# Helical diffraction of a single-wall nanotube: chirality from layer lines

## Model and conventions

The tube is a honeycomb sheet of identical atoms at rest, rolled into a circular cylinder so that arc lengths on the cylinder equal distances in the flat sheet. The sheet has lattice vectors $\mathbf a_1=a(1,0)$ and $\mathbf a_2=a(1/2,\sqrt3/2)$. Each cell, of area $A=\sqrt3a^2/2$, holds atoms at $\mathbf 0$ and $(\mathbf a_1+\mathbf a_2)/3$. Rolling joins points that differ by $\mathbf C=n\mathbf a_1+m\mathbf a_2$. We take a chiral tube, with integers $n>m>0$.

Scattering is elastic and kinematic (single scattering). Reciprocal vectors carry no factor $2\pi$: for wavelength $\lambda$ and unit vectors $\mathbf s_0$ and $\mathbf s$ along the incident and scattered beams, $\mathbf q=(\mathbf s-\mathbf s_0)/\lambda$. With an isotropic atomic scattering factor $f(q)$, the amplitude and intensity are

$$F(\mathbf q)=f(q)\sum_j e^{2\pi i\,\mathbf q\cdot\mathbf r_j},\qquad I=|F|^2 .$$

## Problem 1. The sheet's reflections in tube coordinates

Find the diameter $d$. Resolve a reciprocal vector $\mathbf G=h\mathbf b_1+k\mathbf b_2$ of the sheet, where $\mathbf a_i\cdot\mathbf b_j=\delta_{ij}$, along the circumference and along the axis.

**Solution.** The circumference is

$$C=\pi d=a\sqrt{n^2+nm+m^2}.$$

In the flat sheet, the unit vectors along $\mathbf C$ and along the future axis are

$$\mathbf e_u=\frac{a}{2C}\left(2n+m,\ \sqrt3\,m\right),\qquad \mathbf t=\frac{a}{2C}\left(-\sqrt3\,m,\ 2n+m\right).$$

The reciprocal basis is $\mathbf b_1=(1,-1/\sqrt3)/a$ and $\mathbf b_2=(0,2/\sqrt3)/a$. Taking scalar products gives

$$\nu_{hk}\equiv\mathbf G\cdot\mathbf C=hn+km,\qquad Z_{hk}\equiv\mathbf G\cdot\mathbf t=\frac{k(2n+m)-h(n+2m)}{\sqrt3\,C}.\tag{1}$$

The integer $\nu_{hk}$ counts the periods of the wave $\mathbf G$ around the circumference, so every such wave closes on itself when the sheet is rolled.

## Problem 2. From a reflection to a layer line

Find $F$ for a tube occupying $-L/2<z<L/2$, with no atom on the cuts. Write $\mathbf q$ in cylindrical coordinates $(R,\Phi,Z)$ about the tube axis.

**Solution.** The density of atomic sites in the sheet has the Fourier series

$$\rho(\mathbf r)=\frac1A\sum_{hk}S_{hk}\,e^{-2\pi i\,\mathbf G\cdot\mathbf r},\qquad S_{hk}=1+e^{2\pi i(h+k)/3}.$$

Rolling takes the point $u\,\mathbf e_u+z\,\mathbf t$ to radius $d/2$, azimuth $\varphi=2\pi u/C$ and height $z$. The two phases in the amplitude become

$$2\pi\,\mathbf G\cdot\mathbf r=\nu_{hk}\varphi+2\pi Z_{hk}z,\qquad 2\pi\,\mathbf q\cdot\mathbf r=\pi dR\cos(\varphi-\Phi)+2\pi Zz .$$

The sum over atoms is an integral over $\rho$ with area element $(C/2\pi)\,\mathrm d\varphi\,\mathrm dz$, and each Fourier term factorises. The Jacobi–Anger expansion $e^{ix\cos\theta}=\sum_\nu i^\nu J_\nu(x)e^{i\nu\theta}$, with Bessel functions $J_\nu$, gives the azimuthal factor

$$\int_0^{2\pi}e^{ix\cos(\varphi-\Phi)-i\nu\varphi}\,\mathrm d\varphi=2\pi\,i^\nu J_\nu(x)\,e^{-i\nu\Phi}.$$

The axial factor is $L\,\mathrm{sinc}[\pi L(Z-Z_{hk})]$, where $\mathrm{sinc}\,w=(\sin w)/w$. With $\nu=\nu_{hk}$ in each term,

$$F=f\,\frac{CL}{A}\sum_{hk}S_{hk}\,i^{\nu}J_{\nu}(\pi dR)\,e^{-i\nu\Phi}\,\mathrm{sinc}[\pi L(Z-Z_{hk})].\tag{2}$$

Each reflection of the sheet has spread into a layer at height $Z_{hk}$, with thickness of order $1/L$ and amplitude proportional to $J_\nu(\pi dR)$. The Ewald sphere cuts this layer in a **layer line**.

## Problem 3. The principal lines and the equator

Find the heights and orders that come from $\mathbf G=0$ and from the shortest nonzero $\mathbf G$. Which other orders share these lines?

**Solution.** Since $|\mathbf G|^2=4(h^2-hk+k^2)/(3a^2)$, the shortest vectors are $(0,1)$, $(-1,0)$, $(1,1)$ and their negatives. They give three principal lines above the equator and three at the opposite heights. From (1):

| Line | $(h,k)$ | Order $\nu$ | Height | $\lvert S_{hk}\rvert$ |
|---|---|---|---|---|
| 1 | $(0,1)$ | $m$ | $Z_1=(2n+m)/(\sqrt3\,C)$ | 1 |
| 2 | $(-1,0)$ | $-n$ | $Z_2=(n+2m)/(\sqrt3\,C)$ | 1 |
| 3 | $(1,1)$ | $n+m$ | $Z_3=(n-m)/(\sqrt3\,C)$ | 1 |
| Equator | $(0,0)$ | 0 | 0 | 2 |

Thus $Z_1>Z_2>Z_3>0$ and $Z_1=Z_2+Z_3$.

Let $g$ be the greatest common divisor of $2n+m$ and $n+2m$. All heights are multiples of $1/T$, where $T=\sqrt3\,C/g$ is the axial period. We take $L$ to be a multiple of $T$, so that the sinc factor of each layer vanishes at the centres of all the others.

Two reflections have the same height when their indices differ by a multiple of $\big((2n+m)/g,\ (n+2m)/g\big)$. The orders on one line are therefore spaced by

$$\Delta\nu=\frac{2(n^2+nm+m^2)}{g}.\tag{3}$$

In a range of $R$ where the tabulated order dominates its line, (2) and $J_{-\nu}=(-1)^\nu J_\nu$ give

$$\frac{I}{|f|^2(CL/A)^2}=J_m^2,\quad J_n^2,\quad J_{n+m}^2,\quad 4J_0^2\tag{4}$$

for lines 1, 2, 3 and the equator, each with argument $\pi dR$. These intensities do not depend on $\Phi$, so turning the tube about its axis leaves them unchanged. Problem 6 checks the dominance for one tube.

## Problem 4. Chirality from a tilted tube

Tilt the axis by an angle $\tau$, with $0\le\tau<\pi/2$, out of the plane normal to the beam. Treat the Ewald sphere as flat: $\mathbf q\cdot\mathbf s_0=-\lambda q^2/2$ is replaced by its limit 0 for $\lambda\to0$. Find the line heights and profiles, and recover $m/n$, $n$ and $\tau$ from the pattern.

**Solution.** Take Cartesian axes with the third along the beam and the second along the projected tube axis. Then $\mathbf t=(0,\cos\tau,\sin\tau)$ and $\mathbf q=(X,Y,0)$, so

$$Z=Y\cos\tau,\qquad R^2=q^2-Z^2=X^2+Y^2\sin^2\tau .$$

Line $i$ is straight and lies at height $Y=D_i$, with

$$D_i=\frac{Z_i}{\cos\tau},\qquad R=\sqrt{X^2+Z_i^2\tan^2\tau}.\tag{5}$$

The heights of Problem 3 give

$$2D_2-D_1=\frac{\sqrt3\,m}{C\cos\tau},\qquad 2D_1-D_2=\frac{\sqrt3\,n}{C\cos\tau}.$$

The common factor cancels in the quotient:

$$\boxed{\frac mn=\frac{2D_2-D_1}{2D_1-D_2}}\tag{6}$$

On the flat Ewald section this ratio is independent of the tilt, the lattice constant and the overall scale of the pattern.

The profiles do depend on tilt. Let $x_\nu$ be the position of the first maximum of $J_\nu^2$. By (4) and (5), the corresponding peaks of $I/|f|^2$ lie at $\pm X_i$, where

$$X_i=\sqrt{\left(\frac{x_\nu}{\pi d}\right)^2-Z_i^2\tan^2\tau},\tag{7}$$

provided the radicand is positive. Tilting moves them towards the meridian $X=0$.

On the equator $R=|X|$ at any tilt. Its first zero lies at $X_0=j_0/(\pi d)$, where $j_0$ is the first zero of $J_0$. The principal heights also satisfy $Z_1^2-Z_1Z_2+Z_2^2=1/a^2$. With $r=m/n$ from (6), a calibrated pattern and a known $a$ therefore give

$$n=\frac{j_0}{aX_0\sqrt{1+r+r^2}},\qquad \cos\tau=\frac{1}{a\sqrt{D_1^2-D_1D_2+D_2^2}}.\tag{8}$$

## Problem 5. Curvature of the Ewald sphere

Keep $\lambda$ finite. Where does the layer at height $Z$ cross the meridian of a flat detector normal to the beam, and how does this affect (6)?

**Solution.** A ray in the meridian plane, scattered through the signed angle $\psi$, has $\mathbf s=(0,\sin\psi,\cos\psi)$. The condition $\mathbf q\cdot\mathbf t=Z$ reads $\sin(\psi+\tau)-\sin\tau=\lambda Z$. Dividing the detector coordinate by $\lambda$ times the distance from tube to detector gives the height

$$D(Z)=\frac{\tan\psi}{\lambda},\qquad \psi=\arcsin(\sin\tau+\lambda Z)-\tau .\tag{9}$$

Expansion in $\varepsilon=\lambda Z/\cos\tau$ yields

$$D(Z)=\frac{Z}{\cos\tau}\left[1+\frac{\tan\tau}{2}\,\varepsilon+\frac{\varepsilon^2}{2\cos^2\tau}+O(\varepsilon^3)\right].$$

The bracket differs between lines 1 and 2, so it does not cancel in (6), and a tilted tube acquires an error of first order in $\lambda$. In the half separation of the upper and lower lines, $\bar D=[D(Z)-D(-Z)]/2$, the odd powers of $\varepsilon$ in the bracket drop out. Using $\bar D$ in (6) leaves an error of second order.

## Problem 6. The (12,6) tube tilted by 10°

Take a model tube with $(n,m)=(12,6)$ and an assumed lattice constant of 0.25 nm. The lengths below are those of this model.

**(a)** Check that one order dominates each line of (4) for $\pi dR$ up to 25.

**(b)** Compute the pattern on the flat Ewald section.

**(c)** Evaluate (6) with the curved sphere, for electrons of wavelength 0.004 nm.

**(d)** Recover the indices and tilt from the rounded readings $D_1$ = 4.43 nm⁻¹, $D_2$ = 3.55 nm⁻¹ and $X_0$ = 0.606 nm⁻¹.

**Solution.**

**(a)** Here $g=6$, and (3) gives $\Delta\nu$ = 84. The principal orders have magnitudes 6, 12 and 18. The lowest competing magnitude belongs to line 3 and is $p=\Delta\nu-(n+m)$ = 66.

For $x\ge0$ and integer $\nu\ge0$, $|J_\nu(x)|\le(x/2)^\nu/\nu!$. Each magnitude of order occurs at most twice on a line, and $|S_{hk}|\le2$. Bounding the tail by a geometric series, the competing terms of the sum in (2) add up to at most

$$\frac{4\,(x/2)^p}{p!\,[1-x/(2p+2)]},\qquad x=\pi dR<2p+2 .$$

This bound grows with $x$ and reaches 2.2 × 10⁻²⁰ at $x$ = 25. It is negligible beside the weakest of the three principal peak amplitudes, $J_{18}(x_{18})$ = 0.252, so (4) applies.

**(b)** The diameter is 1.263 nm and the axial period is 1.146 nm. Equations (5) and (7) give the following values, with heights and peak positions in nm⁻¹.

| Line | $\lvert\nu\rvert$ | $x_\nu$ | $Z_i$ | $D_i$ | $X_i$, untilted | $X_i$, tilted |
|---|---|---|---|---|---|---|
| 1 | 6 | 7.501 | 4.364 | 4.432 | 1.890 | 1.726 |
| 2 | 12 | 13.88 | 3.491 | 3.545 | 3.497 | 3.443 |
| 3 | 18 | 20.14 | 0.873 | 0.886 | 5.076 | 5.073 |

With $j_0$ = 2.405, the first zero of the equator lies at 0.6060 nm⁻¹.

The tilt raises all three heights by 1.54 %. Their proportion stays $5:4:1$, and (6) gives $(8-5)/(10-4)=1/2$. A diameter taken from the peak of line 1 as $x_6/(\pi X_1)$, ignoring the tilt, would be too large by 9.5 %.

The distance $X$ from the meridian is varied in the plot, which shows the profiles (4) of the three principal lines of the (12,6) tube at $\tau$ = 10°, with line 1 of the untilted tube for comparison. The higher the order, the weaker the first peak and the farther out it lies. The tilt moves the first peak of line 1 from 1.890 to 1.726 nm⁻¹ without changing its height, and shifts the later peaks less.

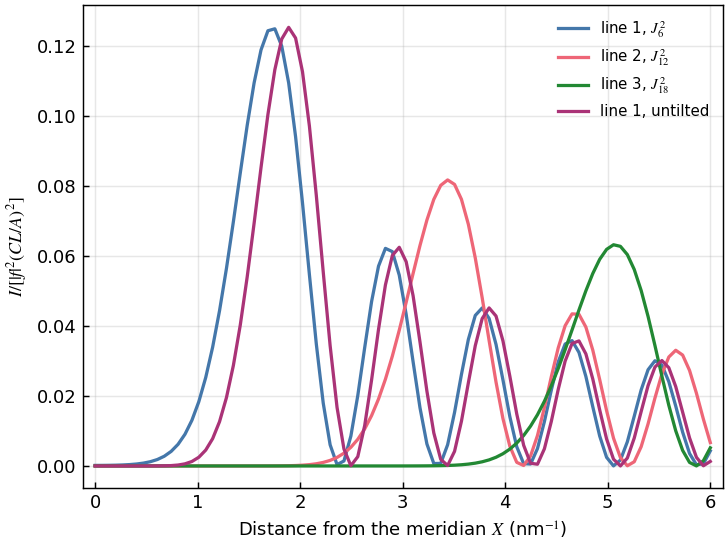

**(c)** Heights of the upper lines from (9) give $m/n$ = 0.49938. The half separations $\bar D$ give 0.49990, closer to $1/2$.

**(d)** Equation (6) gives $r$ = 0.503. A ratio of $1/2$ is shared by (10,5), (12,6), (14,7) and every other multiple of (2,1), and the equator selects among them. Equation (8) gives $n$ = 11.98, hence $m=rn$ = 6.02, and a tilt of 10.0°. The nearest integers identify the tube as **(12,6)**.